# Inverse-thickness decay of threading dislocations by pair annihilation

## Question

A heteroepitaxial diamond film grows on iridium with a flat growth front. Its thickness $h$ is measured from the plane at which the following model starts to apply. The threading dislocation density $\rho(h)$ is the number of dislocation lines that cross unit area of the growth front at thickness $h$. The line direction of every dislocation is taken as pointing towards the growth front, which fixes the sign of its Burgers vector.

The premises are:

1. **Two classes.** Every line has Burgers vector $+\mathbf b$ or $-\mathbf b$. The class densities are $\rho_+$ and $\rho_-$, with $\rho=\rho_++\rho_-$.
2. **Inclined lines.** Each line is straight until it reacts. Its crossing point $\mathbf R$ with the growth front shifts according to $d\mathbf R/dh=t(\cos\varphi,\sin\varphi)$. The slope $t>0$ is common to all lines. At $h=0$ the azimuth $\varphi$ is uniformly distributed in both classes.
3. **Capture.** Two lines of opposite class join as soon as their crossing points come within the capture radius $r_A$. Lines of the same class do not react.
4. **No correlation outside the capture radius.** At every $h$, the positions and azimuths of opposite lines further apart than $r_A$ are statistically independent. No unreacted opposite pair is closer than $r_A$.
5. **Homogeneity and no sources.** The film is laterally homogeneous, and no new threading lines form for $h>0$.

**(a)** Find the mean relative slope of two lines. (4 marks)

**(b)** Derive the rate equations for $\rho_+$ and $\rho_-$. Show that for $\rho_+=\rho_-$ they reduce to $d\rho/dh=-K\rho^2$, and find $K$. (8 marks)

**(c)** Solve this equation for $\rho(0)=\rho_0>0$. (4 marks)

**(d)** Find the thick-film limit and show in what sense the film forgets $\rho_0$. (6 marks)

**(e)** Find what replaces the thick-film limit when $\rho_+\neq\rho_-$. (6 marks)

**(f)** Evaluate the balanced case at a thickness of 10 µm. Use an assumed capture radius of 10 nm and an assumed slope $t$ = 0.5. Compare two films with assumed initial densities of 10¹¹ cm$^{-2}$ (film 1) and 10¹⁰ cm$^{-2}$ (film 2). (6 marks)

## Solution

### (a) Mean relative slope

Let two lines have azimuths $\varphi$ and $\varphi'$. The separation of their crossing points changes with thickness at the rate

$$
w=t\sqrt{(\cos\varphi-\cos\varphi')^2+(\sin\varphi-\sin\varphi')^2}.
$$

Expanding the squares gives $2-2\cos(\varphi-\varphi')$ under the root. The half-angle formula turns this into $4\sin^2[(\varphi-\varphi')/2]$, hence

$$
w=2t\left|\sin\frac{\varphi-\varphi'}{2}\right|.
$$

Here $w$ is the magnitude of the relative lateral displacement per unit of grown thickness. It has no dimension.

For a fixed $\varphi$ and a uniformly distributed $\varphi'$, the difference $\alpha=\varphi'-\varphi$ is uniformly distributed over one full turn. On $0\le\alpha\le2\pi$ the function $\sin(\alpha/2)$ is not negative, so the modulus bars can be dropped:

$$
\langle w\rangle=\frac{1}{2\pi}\int_0^{2\pi}2t\sin\frac{\alpha}{2}\,d\alpha
=\frac{t}{\pi}\left[-2\cos\frac{\alpha}{2}\right]_0^{2\pi}
=\frac{4t}{\pi}.
$$

The result does not depend on $\varphi$. This independence is needed in part (b).

### (b) Rate equations and the coefficient $K$

**Area swept by the capture disc.** Take one line of class $+$ with azimuth $\varphi$, and the group of lines of class $-$ with azimuths between $\varphi'$ and $\varphi'+d\varphi'$. In a frame that moves with this group, the group's crossing points are at rest. The capture disc of radius $r_A$ around the chosen line then moves by $w\,dh$ while the film grows by $dh$.

Let $\chi$ be the angle between the direction of motion and the outward normal of the disc's edge. An edge element of length $r_A\,d\chi$ on the front half advances along its normal by $w\cos\chi\,dh$. To first order in $dh$, the newly covered area is

$$
dA=r_Aw\,dh\int_{-\pi/2}^{\pi/2}\cos\chi\,d\chi=2r_Aw\,dh .
$$

**Captures per line.** The newly covered area lay outside the disc, so premise 4 applies there. If the azimuths in class $-$ are uniform, the group has density $\rho_-\,d\varphi'/(2\pi)$. The expected number of captures from this group is the density times $dA$. The sum over all groups is

$$
\int_0^{2\pi}\frac{\rho_-}{2\pi}\,2r_Aw\,d\varphi'\,dh
=2r_A\langle w\rangle\rho_-\,dh .
$$

**The azimuths stay uniform.** By part (a), this capture probability is the same for every $\varphi$. A uniform class $-$ therefore thins out class $+$ by the same factor at every azimuth, and the same holds with the classes exchanged. Uniform distributions thus solve the rate equations for the azimuth-resolved densities. The right-hand sides of those equations are bounded quadratic maps of bounded functions, hence locally Lipschitz. By the Picard–Lindelöf theorem, the solution with the given initial values is unique. The azimuths therefore remain uniform at every $h$.

**Loss of lines.** When two opposite lines join, their Burgers vectors add to zero. No dislocation line needs to continue into the material grown above the junction. Each event removes one line from each class. By premise 5, lateral motion carries as many lines into any region as out of it on average, and no sources contribute. Therefore

$$
\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-2r_A\langle w\rangle\,\rho_+\rho_- .
$$

Subtracting the two equations shows that the excess $\delta=\rho_+-\rho_-$ does not change with thickness. Adding them gives

$$
\frac{d\rho}{dh}=-4r_A\langle w\rangle\,\rho_+\rho_- .
$$

**Balanced classes.** If $\delta=0$ at the start, then $\rho_+=\rho_-=\rho/2$ at every $h$. The product is $\rho_+\rho_-=\rho^2/4$, so

$$
\boxed{\frac{d\rho}{dh}=-K\rho^2,\qquad K=r_A\langle w\rangle=\frac{4}{\pi}\,r_At.}
$$

The coefficient $K$ is a length. Both sides of the rate law then have the dimension of an inverse volume, as they must when an areal density is differentiated with respect to a length.

### (c) Solution of the rate law

As long as $\rho>0$, division by $-\rho^2$ is allowed:

$$
-\frac{1}{\rho^2}\frac{d\rho}{dh}=K .
$$

By the chain rule, the left-hand side is the derivative of $1/\rho$. Integration from $0$ to $h$ with constant $K$ gives

$$
\frac{1}{\rho(h)}=\frac{1}{\rho_0}+Kh .
$$

The right-hand side is finite at every finite $h$. The continuous function $\rho$ therefore cannot reach zero at a finite thickness, and the division was permitted throughout. Taking the reciprocal yields

$$
\boxed{\rho(h)=\frac{\rho_0}{1+K\rho_0h}.}
$$

At $h=0$ this returns $\rho_0$. At the thickness

$$
h_c=\frac{1}{K\rho_0}
$$

the denominator equals 2, so $h_c$ is the thickness at which half of the initial lines remain.

### (d) Thick films and the loss of memory

Multiply the solution by $Kh$ and write $x=K\rho_0h=h/h_c$:

$$
Kh\,\rho(h)=\frac{x}{1+x}.
$$

For fixed $\rho_0>0$, the right-hand side tends to 1 as $h\to\infty$. This is the thick-film law

$$
\boxed{\rho(h)\to\frac{1}{Kh}\qquad (h\gg h_c).}
$$

The arrow means that the ratio of the two sides tends to 1. The relative shortfall of $\rho$ below $1/(Kh)$ follows without approximation:

$$
1-Kh\,\rho(h)=\frac{1}{1+x}.
$$

**Sensitivity to the initial density.** Differentiation of the solution at fixed $h$ gives

$$
\frac{\partial\rho}{\partial\rho_0}=\frac{1}{(1+K\rho_0h)^2},
\qquad
\frac{\rho_0}{\rho}\frac{\partial\rho}{\partial\rho_0}=\frac{1}{1+x}.
$$

A small relative change of $\rho_0$ therefore changes $\rho(h)$ by the fraction $1/(1+x)$ of that relative change. This fraction falls from 1 at $h=0$ towards zero in thick films.

**Two films with different starts.** Let the initial densities satisfy $\rho_{0,1}>\rho_{0,2}$, with the same $K$ in both films. The reciprocal form in part (c) gives

$$
\frac{1}{\rho_2}-\frac{1}{\rho_1}=\frac{1}{\rho_{0,2}}-\frac{1}{\rho_{0,1}} .
$$

Multiply by $\rho_1\rho_2$ and use the fact that both densities lie below $1/(Kh)$:

$$
0<\rho_1-\rho_2=\rho_1\rho_2\left(\frac{1}{\rho_{0,2}}-\frac{1}{\rho_{0,1}}\right)
<\frac{1}{K^2h^2}\left(\frac{1}{\rho_{0,2}}-\frac{1}{\rho_{0,1}}\right).
$$

The densities themselves fall as $1/h$, while their difference is bounded by a term that falls as $1/h^2$. Their ratio therefore tends to 1. In this sense the thick film forgets its initial density. The difference of the reciprocal densities, by contrast, is preserved at every thickness.

**Thickness needed for a further halving.** Let $h'$ be the thickness at which the density is $\rho(h)/2$. Then

$$
\frac{1}{\rho_0}+Kh'=2\left(\frac{1}{\rho_0}+Kh\right)
\quad\Longrightarrow\quad
h'=2h+h_c .
$$

Each further halving thus requires more than a doubling of the total thickness.

### (e) Unequal classes

Choose the sign of $\mathbf b$ so that $\delta=\rho_+-\rho_->0$. From $\rho_\pm=(\rho\pm\delta)/2$ it follows that $4\rho_+\rho_-=\rho^2-\delta^2$. The summed rate equation of part (b) becomes

$$
\frac{d\rho}{dh}=-K(\rho^2-\delta^2).
$$

Take $\rho_0>\delta$, so that both classes are present at the start. The partial-fraction identity

$$
\frac{1}{\rho^2-\delta^2}=\frac{1}{2\delta}\left(\frac{1}{\rho-\delta}-\frac{1}{\rho+\delta}\right)
$$

allows direct integration:

$$
\ln\frac{\rho-\delta}{\rho+\delta}-\ln\frac{\rho_0-\delta}{\rho_0+\delta}=-2K\delta h .
$$

Define

$$
q(h)=\frac{\rho_0-\delta}{\rho_0+\delta}\,e^{-2K\delta h}.
$$

Then $(\rho-\delta)/(\rho+\delta)=q$, and solving for $\rho$ gives

$$
\boxed{\rho(h)=\delta\,\frac{1+q(h)}{1-q(h)}.}
$$

As $h\to\infty$, $q\to0$ and $\rho\to\delta$. The surplus lines have no partners left and persist. The law $1/(Kh)$ therefore requires balanced classes, $\delta=0$.

The balanced solution is recovered for $\delta\to0$. To first order in $\delta$,

$$
1-q=2\delta\left(\frac{1}{\rho_0}+Kh\right),\qquad 1+q\to2 ,
$$

so that $\rho\to1/(1/\rho_0+Kh)$, in agreement with part (c).

### (f) Numerical illustration at 10 µm

The calculation uses the balanced case. Because the capture radius, the slope and the initial densities are assumed, the results belong to the model film.

**Annihilation coefficient.**

$$
K=\frac{4}{\pi}r_At
$$

gives $K$ = 6.37 nm.

**Check on two-line encounters.** If opposite lines were placed at random, a capture disc in film 1 would contain on average $\pi r_A^2\rho_0/2$ = 0.157 of them at $h=0$. This is below one. It decreases during growth because $\rho$ decreases, and it is smaller still in film 2.

**Densities.** Inserting $K$, $\rho_0$ and $h$ into the formulas of parts (c) and (d) gives:

| Quantity | Film 1 | Film 2 |
|---|---:|---:|
| Initial density $\rho_0$ (cm$^{-2}$) | 10¹¹ | 10¹⁰ |
| Half-density thickness $h_c$ (µm) | 0.157 | 1.57 |
| $x=K\rho_0h$ | 63.7 | 6.37 |
| Final density $\rho(h)$ (cm$^{-2}$) | 1.55 × 10⁹ | 1.36 × 10⁹ |
| Shortfall below $1/(Kh)$ (%) | 1.55 | 13.6 |
| Thickness for a further halving $h'$ (µm) | 20.2 | 21.6 |

The common thick-film value is $1/(Kh)$ = 1.57 × 10⁹ cm$^{-2}$. Both final densities lie below it, as part (d) requires.

The initial densities differ by a factor of 10. After 10 µm of growth the final densities differ by a factor of 1.14. The model film has thus lost most of the initial contrast between the two starts, and its density is set mainly by $K$ and $h$.

Thickness $h$ runs along the horizontal axis of the plot, which shows the balanced density $\rho(h)$ of both films and the thick-film law $1/(Kh)$, with $r_A$ = 10 nm and $t$ = 0.5 held fixed. Each film keeps nearly its initial density while $h\ll h_c$ and then bends towards the common line $1/(Kh)$, which it approaches from below. Film 1, with the higher initial density, joins this line at a smaller thickness than film 2.

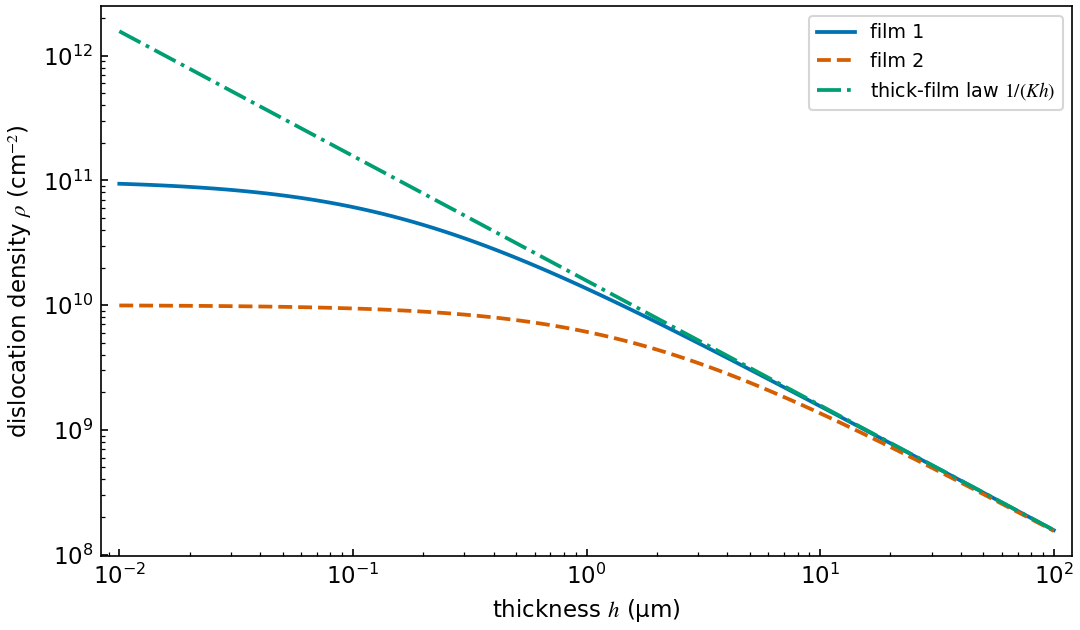

